SURFACE CAPTURE OF MOBILE DEFECTS FROM A BURIED CASCADE LAYER

Statement of the problem

An ion beam generates mobile point defects at a steady rate in a thin plane at depth z₀ below the surface of a thick wafer. The defects diffuse. Each one ends at the surface or is lost in the bulk.

(a) Find the steady concentration profile.
(b) Find the fraction of defects lost to the surface, and verify it by a balance of gains and losses.
(c) Show what "thick" means by solving for a wafer of finite thickness.
(d) Find the profile for generation that is uniform in depth, and connect it with the result for a plane.
(e) Evaluate the fraction for a model of silicon implantation into GaN.

Premises and conventions

The coordinate z points into the wafer, with the surface at z = 0. All quantities are uniform along the surface. One mobile species has concentration C(z), a constant diffusion coefficient D and no drift. Its bulk loss rate per volume is C/τ, with a constant lifetime τ, and a defect lost in the bulk does not become mobile again. The surface absorbs every defect that reaches it, so C(0) = 0. Except in part (c), the wafer is the half-space z ≥ 0, and C stays bounded as z → ∞.

The diffusion flux in the direction of +z is J = −D dC/dz. The arrival rate at the surface, per area, is therefore

Jₛ = −J(0) = D C′(0).   (1)

The plane generates g defects per area and time. In the steady state, diffusion, bulk loss and generation balance:

D C″ − C/τ + g δ(z − z₀) = 0.   (2)

The bulk diffusion length is defined by L = √(Dτ), so that 1/(Dτ) = 1/L².

Solution (a): profile for a plane source

Away from the plane, equation (2) reduces to C″ = C/L². Its general solution is a combination of exp(z/L) and exp(−z/L).

Between surface and plane, the condition C(0) = 0 selects the combination

C₁(z) = A sinh(z/L),   0 ≤ z ≤ z₀.

Below the plane, boundedness removes exp(z/L), which leaves

C₂(z) = B exp(−z/L),   z ≥ z₀.

Two conditions at z₀ fix A and B. The first is continuity of C, since a jump in C would put a derivative of the delta function into C″, and equation (2) has no term to balance it:

A sinh(z₀/L) = B exp(−z₀/L).   (3)

The second follows from integrating equation (2) from z₀ − ε to z₀ + ε and letting ε → 0. The bulk-loss term vanishes in this limit because C is finite, and the delta function contributes g:

D [C₁′(z₀) − C₂′(z₀)] = g.   (4)

This states that the fluxes leaving the plane upwards and downwards add up to the generation rate. Inserting the two solutions gives

A cosh(z₀/L) + B exp(−z₀/L) = gL/D.

By equation (3), the second term equals A sinh(z₀/L). Since cosh u + sinh u = exp(u), it follows that A exp(z₀/L) = gL/D. Hence

A = (gL/D) exp(−z₀/L),   B = (gL/D) sinh(z₀/L),

and the profile is

C₁(z) = (gL/D) exp(−z₀/L) sinh(z/L),   0 ≤ z ≤ z₀,
C₂(z) = (gL/D) sinh(z₀/L) exp(−z/L),   z ≥ z₀.   (5)

C₁ rises with z and C₂ falls, so the maximum lies at the plane:

C(z₀) = (gL/2D) [1 − exp(−2z₀/L)].   (6)

Solution (b): fraction lost to the surface

The slope of C₁ at the surface is A/L. Equation (1) then gives

Jₛ = DA/L = g exp(−z₀/L).

Dividing by the generation rate g gives the required fraction:

f = Jₛ/g = exp(−z₀/L).   (7)

Verification by balance. The bulk loss per area is the integral of C/τ over depth. With u = z₀/L, the two parts of the profile contribute

∫₀^z₀ C₁ dz = (gL²/D) exp(−u) (cosh u − 1),
∫_z₀^∞ C₂ dz = (gL²/D) exp(−u) sinh u.

Their sum is (gL²/D) [1 − exp(−u)]. Division by τ = L²/D gives a bulk loss of g [1 − exp(−z₀/L)]. Added to Jₛ, this equals g, so every generated defect is accounted for.

Solution (c): the meaning of a thick wafer

Let the wafer end at z = W > z₀ with a second perfectly absorbing surface. The solution above the plane keeps the form A sinh(z/L), with a new constant A. Below the plane, C(W) = 0 requires B sinh((W − z)/L). Write u = z₀/L and v = (W − z₀)/L. Continuity and the flux condition (4) become

A sinh u = B sinh v,
A cosh u + B cosh v = gL/D.

Eliminating B gives

A (sinh v cosh u + sinh u cosh v)/sinh v = gL/D.

The bracket is sinh(u + v), and u + v = W/L. The fraction reaching the front surface is DA/(Lg), that is,

f_W = sinh((W − z₀)/L) / sinh(W/L)
  = exp(−z₀/L) × [1 − exp(−2(W − z₀)/L)] / [1 − exp(−2W/L)].   (8)

As W → ∞ at fixed z₀ and L, both square brackets tend to 1 and f_W tends to equation (7). The wafer is thus thick when exp(−2(W − z₀)/L) is small compared with 1. At finite W the numerator is smaller than the denominator, so f_W < f: the back surface takes defects that could otherwise have returned to the front.

The approach of equation (8) to the thick-wafer result (7) is plotted as the ratio f_W/f against (W − z₀)/L, with z₀/L held at 1/10, 1/2 and 2. Each curve rises from zero towards 1 as the back surface moves away from the plane. At the same distance between plane and back surface, the ratio is smaller for a deeper plane.

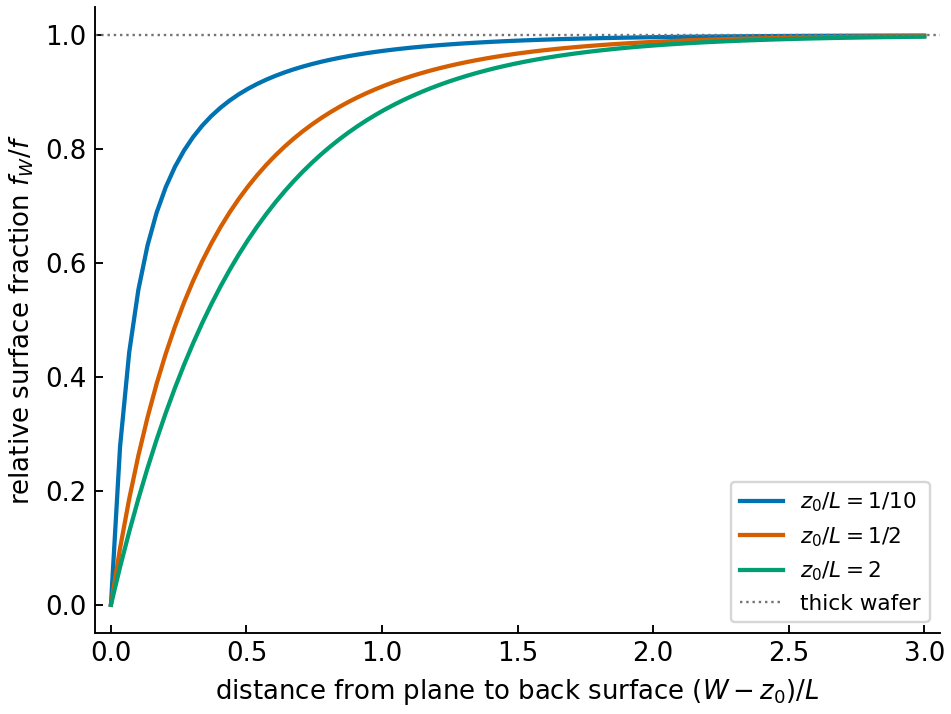

Solution (d): uniform generation

Return to the half-space, and let G defects per volume and time be generated at every depth. The balance is

D C″ − C/τ + G = 0.

The constant Gτ is a particular solution. Boundedness excludes exp(z/L), so C = Gτ + K exp(−z/L). The condition C(0) = 0 gives K = −Gτ, and therefore

C(z) = Gτ [1 − exp(−z/L)].   (9)

The surface receives

Jₛ = D C′(0) = GDτ/L = GL.   (10)

This equals the number of defects generated per area and time in a layer of thickness L.

Connection with the plane source. The balance equation is linear, so a distributed source is a sum of planes. A slice at depth s with thickness ds has strength G ds. Summing the profiles (5) over all slices gives

C(z) = (GL/D) [exp(−z/L) ∫₀^z sinh(s/L) ds + sinh(z/L) ∫_z^∞ exp(−s/L) ds]
  = (GL²/D) exp(−z/L) [cosh(z/L) − 1 + sinh(z/L)]
  = Gτ [1 − exp(−z/L)],

which is equation (9). Weighting each slice with its capture fraction (7) gives ∫₀^∞ G exp(−s/L) ds = GL, in agreement with equation (10).

Solution (e): silicon at 100 keV in GaN at 300 °C

The cascade layer is modelled as a plane at an assumed depth z₀ = 60 nm, which represents the chosen ion energy. The absolute temperature is T = 573.15 K. The mobile defect is given an assumed diffusion coefficient of the form

D = D₀ exp(−Eₘ/k_BT),

with assumed parameters D₀ = 0.001 cm²/s and Eₘ = 0.65 eV. Its assumed lifetime is τ = 10 ms. The assumed ion flux is 10¹² cm⁻² s⁻¹, and each ion is assumed to release 200 mobile defects. The generation rate is the product of the last two values.

Generation rate: g = 2.00 × 10¹⁴ cm⁻² s⁻¹
Diffusion coefficient: D = 1.93 × 10⁻⁹ cm²/s
Diffusion length: L = √(Dτ) = 43.9 nm
Reduced depth: z₀/L = 1.37

Equation (7) gives the fraction lost to the surface:

f = exp(−z₀/L) = 0.255.

The surface therefore receives 5.10 × 10¹³ defects per cm² and second, while 1.49 × 10¹⁴ per cm² and second are lost in the bulk. By equation (6), the concentration at the plane is 2.13 × 10¹⁷ cm⁻³.

Less than half of the mobile defects reach the surface, because the assumed depth exceeds L ln 2 = 30.4 nm, the depth at which equation (7) gives one half. These values belong to the model with its assumed parameters; they are not measured properties of GaN.

Answer: f = exp(−z₀/L) for the plane source, C(z) = Gτ [1 − exp(−z/L)] for uniform generation, and f = 0.255 for the model implantation.